# Two threading arms in a graded buffer

A SiGe buffer graded to pure Ge on Si has its final part grown at 700 °C. While the composition changes, the free lattice parameter of the growing surface keeps rising, and gliding threading arms lay down misfit dislocations that let the layer follow. How many arms per area are needed? A square cell with two arms gives the answer in closed form.

Cover the text below each question until you have written down your own prediction.

## 1. Conventions

The surface is (001). The $x$ axis lies along $[110]$ and the $y$ axis along $[1\bar10]$.

- The misfit $f$ is the relative excess of the free lattice parameter of the surface layer over a fixed reference lattice. It is counted positive and treated to first order.
- The grading rate is $g=df/dh$, with $h$ the thickness. The growth rate is $R=dh/dt$. Grading therefore adds misfit at the rate $Rg$, equally along $x$ and $y$.
- The relief $\delta$ is the part of the misfit taken up by dislocations below the surface. The residual misfit is $\varepsilon=f-\delta$.
- A threading arm joins the end of a misfit line to the surface. The density $\rho$ counts every arm, so a half-loop with two arms counts twice.
- The speed $v$ is measured along the misfit line that the arm leaves behind.

The balance sought is a steady one: $\varepsilon$ stays constant in both directions. All misfit lines have the sign that relieves the misfit, and the model leaves out forces between dislocations.

## 2. What one line relieves

Take a misfit line along $y$ with Burgers vector $\mathbf b=\frac a2[101]$, where $a$ is the cubic lattice parameter.

**Predict:** does the full length $b=a/\sqrt2$ relieve misfit along $x$?

Project $\mathbf b$ on three perpendicular directions:

| Component | Direction | Size |
|---|---|---|
| screw | $[1\bar10]$, along the line | $a/(2\sqrt2)$ |
| in-plane edge | $[110]$, across the line | $a/(2\sqrt2)$ |
| vertical edge | $[001]$ | $a/2$ |

The squares add up to $a^2/2=b^2$, as they must. Misfit along $x$ is a difference of lengths along $x$, so the in-plane edge component relieves it:

$$b_{\rm eff}=\frac{a}{2\sqrt2}=\frac b2 .$$

The same projection for a line along $x$ gives the same $b_{\rm eff}$, now relieving misfit along $y$.

## 3. The smallest cell

Repeat a square of side $L$ periodically in the plane. It holds two arms:

- arm 1 glides along $x$ and relieves misfit along $y$;
- arm 2 glides along $y$ and relieves misfit along $x$.

When an arm leaves through one edge, its periodic copy enters through the opposite edge. The number of arms in the cell stays at two, and

$$\rho=\frac{2}{L^2}.$$

One arm would leave one of the two directions without relief. Two is therefore the smallest number that can balance a misfit added in both.

**Predict:** arm 1 has moved a distance $\ell<L$. How much misfit has it relieved, averaged over the cell?

Divide the cell into thin strips parallel to $y$. A strip crossed by the new line gains the relief $b_{\rm eff}/L$, and the others gain nothing. The crossed fraction is $\ell/L$, so

$$\delta=\frac{b_{\rm eff}}{L}\,\frac{\ell}{L}=\frac{b_{\rm eff}\,\ell}{L^2}.$$

Each further crossing adds its length in the same way. With $\ell=vt$ the mean relief grows at the constant rate

$$\frac{d\delta}{dt}=\frac{b_{\rm eff}\,v}{L^2}.$$

## 4. Close the balance

**Predict:** if growth becomes twice as fast at fixed $v$ and $g$, must the side $L$ be halved?

Set the relief rate equal to the rate at which grading adds misfit:

$$\frac{b_{\rm eff}v}{L^2}=Rg
\quad\Longrightarrow\quad
L=\sqrt{\frac{b_{\rm eff}v}{Rg}} .$$

The side shrinks by $\sqrt2$, while the density doubles. Inserting $L$ into $\rho=2/L^2$ gives

$$\boxed{\rho=\frac{2Rg}{b_{\rm eff}\,v}}$$

The factor 2 comes from the two directions: each arm serves one of them, and each direction receives the full rate $Rg$.

## 5. Put in numbers

The numbers describe a model buffer. Its growth rate is $R=$ 1 nm/s, and its Ge fraction rises by 0.1 per µm. The misfit is assumed to be linear in the Ge fraction, with an assumed total of 0.04 between the two end members. Further assumed values are $a=$ 0.56 nm and, at 700 °C, a glide speed $v=$ 4 µm/s.

The steps are:

1. The grading rate is $g=$ 40 cm$^{-1}$.
2. The in-plane edge component is $b_{\rm eff}=$ 0.198 nm.
3. The cell side is $L=$ 14.1 µm.
4. The density is $\rho=$ 1.01 × 10⁶ cm$^{-2}$.

**Predict:** how much misfit does grading add while an arm crosses the cell once?

A crossing takes $L/v=$ 3.52 s, during which the layer grows by 3.52 nm. Grading then adds a misfit of 1.41 × 10⁻⁵. One completed line relieves $b_{\rm eff}/L=$ 1.41 × 10⁻⁵. The two agree, as the balance demands.

Had the full $b$ been used in place of $b_{\rm eff}$, the calculated density would have been half as large.

## 6. Let the cell find its own speed

So far $v$ was prescribed. Now let the residual misfit drive the arms through an assumed linear law $v=M\varepsilon$, with an assumed $M=$ 20 mm/s. Let the cell have any fixed area $A$, still with two arms, so that $\rho=2/A$.

**Predict:** if there are too few arms for the present speed, does the residual misfit grow without end?

In each direction

$$\frac{d\varepsilon}{dt}=Rg-\frac{b_{\rm eff}M}{A}\,\varepsilon .$$

With $\tau=A/(b_{\rm eff}M)$ and the initial value $\varepsilon_0\ge0$, the solution is

$$\varepsilon(t)=Rg\tau+\left(\varepsilon_0-Rg\tau\right)e^{-t/\tau}.$$

The residual misfit settles at $\varepsilon_s=Rg\tau$. The final speed is

$$v_s=M\varepsilon_s=\frac{RgA}{b_{\rm eff}}
\quad\Longrightarrow\quad
\frac{2Rg}{b_{\rm eff}v_s}=\frac2A=\rho .$$

The boxed relation is recovered, but it is now read the other way: the density is fixed and the speed adjusts. The balance is one equation for the pair $(\rho,v)$. It yields a density once the speed is known, and a speed once the density is known.

Compare the cell of Section 5 with one of twice the area:

| Quantity | $A=L^2$ | $A=2L^2$ |
|---|---:|---:|
| $\rho$ (cm$^{-2}$) | 1.01 × 10⁶ | 5.05 × 10⁵ |
| $\tau$ (s) | 50 | 100 |
| $\varepsilon_s$ (percent) | 0.0200 | 0.0400 |
| $v_s$ (µm/s) | 4 | 8 |

Half the density requires twice the speed, and under the linear law twice the residual misfit. If the larger cell starts from the steady misfit of the smaller one, its residual misfit after 100 s is 0.0326 percent, on its way to the value in the table.

Compared with the cell of area $L^2$, the cell of twice the area settles at twice the residual misfit and takes twice as long to approach it. The plot shows $\varepsilon(t)$ for both cells starting from $\varepsilon_0=0$, and for the larger one also starting from the steady misfit of the smaller, with $R=$ 1 nm/s, $g=$ 40 cm$^{-1}$, $b_{\rm eff}=$ 0.198 nm and $M=$ 20 mm/s held fixed. The two curves from zero rise together at first, at the rate $Rg$, and then part as each levels off at its own $\varepsilon_s$.

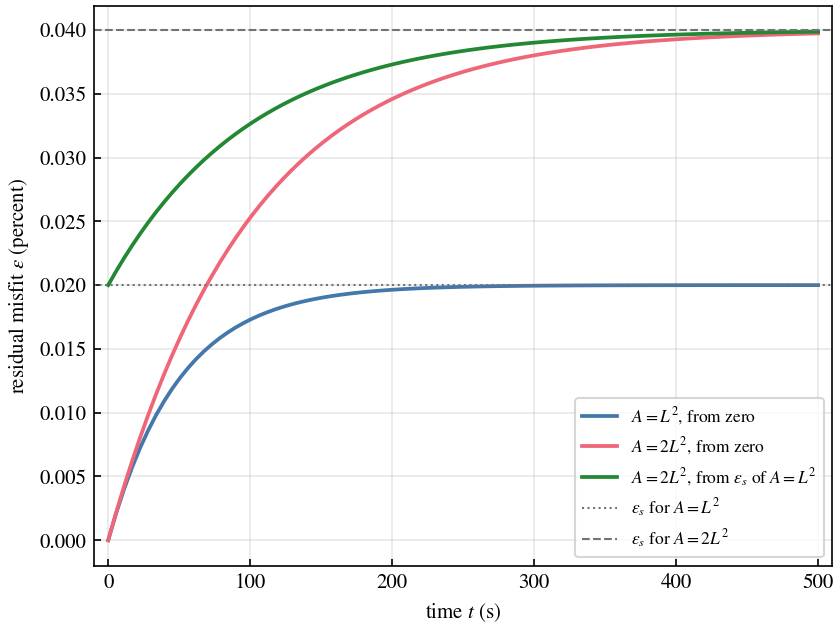

## 7. Compare with many arms

Now take a large area $S$ with many arms of different speeds. Let $\rho_x$ be the density of arms that glide along $x$, and $\bar v_x$ their arithmetic mean speed. Adding the line lengths gives a relief rate along $y$ of

$$\frac{b_{\rm eff}}{S}\sum_i v_i=b_{\rm eff}\,\rho_x\bar v_x .$$

The other array obeys the same rule with $\rho_y$ and $\bar v_y$. Steady residual misfit in both directions requires

$$\rho_x=\frac{Rg}{b_{\rm eff}\bar v_x},\qquad
\rho_y=\frac{Rg}{b_{\rm eff}\bar v_y}.$$

**Predict:** when do the two arrays share the arms equally?

They do so when $\bar v_x=\bar v_y=v$. The sum is then $\rho=2Rg/(b_{\rm eff}v)$, the result of the two-arm cell. With unequal mean speeds,

$$\rho=\frac{Rg}{b_{\rm eff}}\left(\frac1{\bar v_x}+\frac1{\bar v_y}\right),$$

and the slower array holds more arms. The boxed form still applies if $v$ is read as the harmonic mean of the two array speeds.

The cell thus reproduces the general statement under these premises: steady residual misfit, equal $b_{\rm eff}$ for all lines, relieving sign for all lines, and equal mean speeds in the two arrays.

## 8. Two checks for yourself

**Check A.** In each array an assumed fraction $p=$ 0.25 of the arms is pinned, while the mobile arms keep the speed of Section 5. What is the total density?

*Answer.* Pinned arms enter the mean with speed zero, so $\bar v=(1-p)v$. Hence

$$\rho=\frac{2Rg}{b_{\rm eff}(1-p)v},$$

which is 1.35 × 10⁶ cm$^{-2}$. The mobile density equals the earlier total; the pinned arms come on top of it.

**Check B.** The growth temperature is lowered from 700 °C to 650 °C at unchanged $R$, $g$ and residual misfit. Let $M\propto e^{-E_a/(k_BT)}$ with an assumed $E_a=$ 1.6 eV. By what factor must the density change?

*Answer.* At fixed $\varepsilon$ the speed is proportional to $M$, and $\rho$ to $1/v$. With absolute temperatures $T_1$ before and $T_2$ after the change, each the Celsius value plus 273.15 K,

$$\frac{\rho(T_2)}{\rho(T_1)}=\exp\!\left[\frac{E_a}{k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right],$$

which equals 2.81. If the density were held fixed instead, the steady residual misfit would rise by this same factor, because $\varepsilon_s=RgA/(b_{\rm eff}M)$.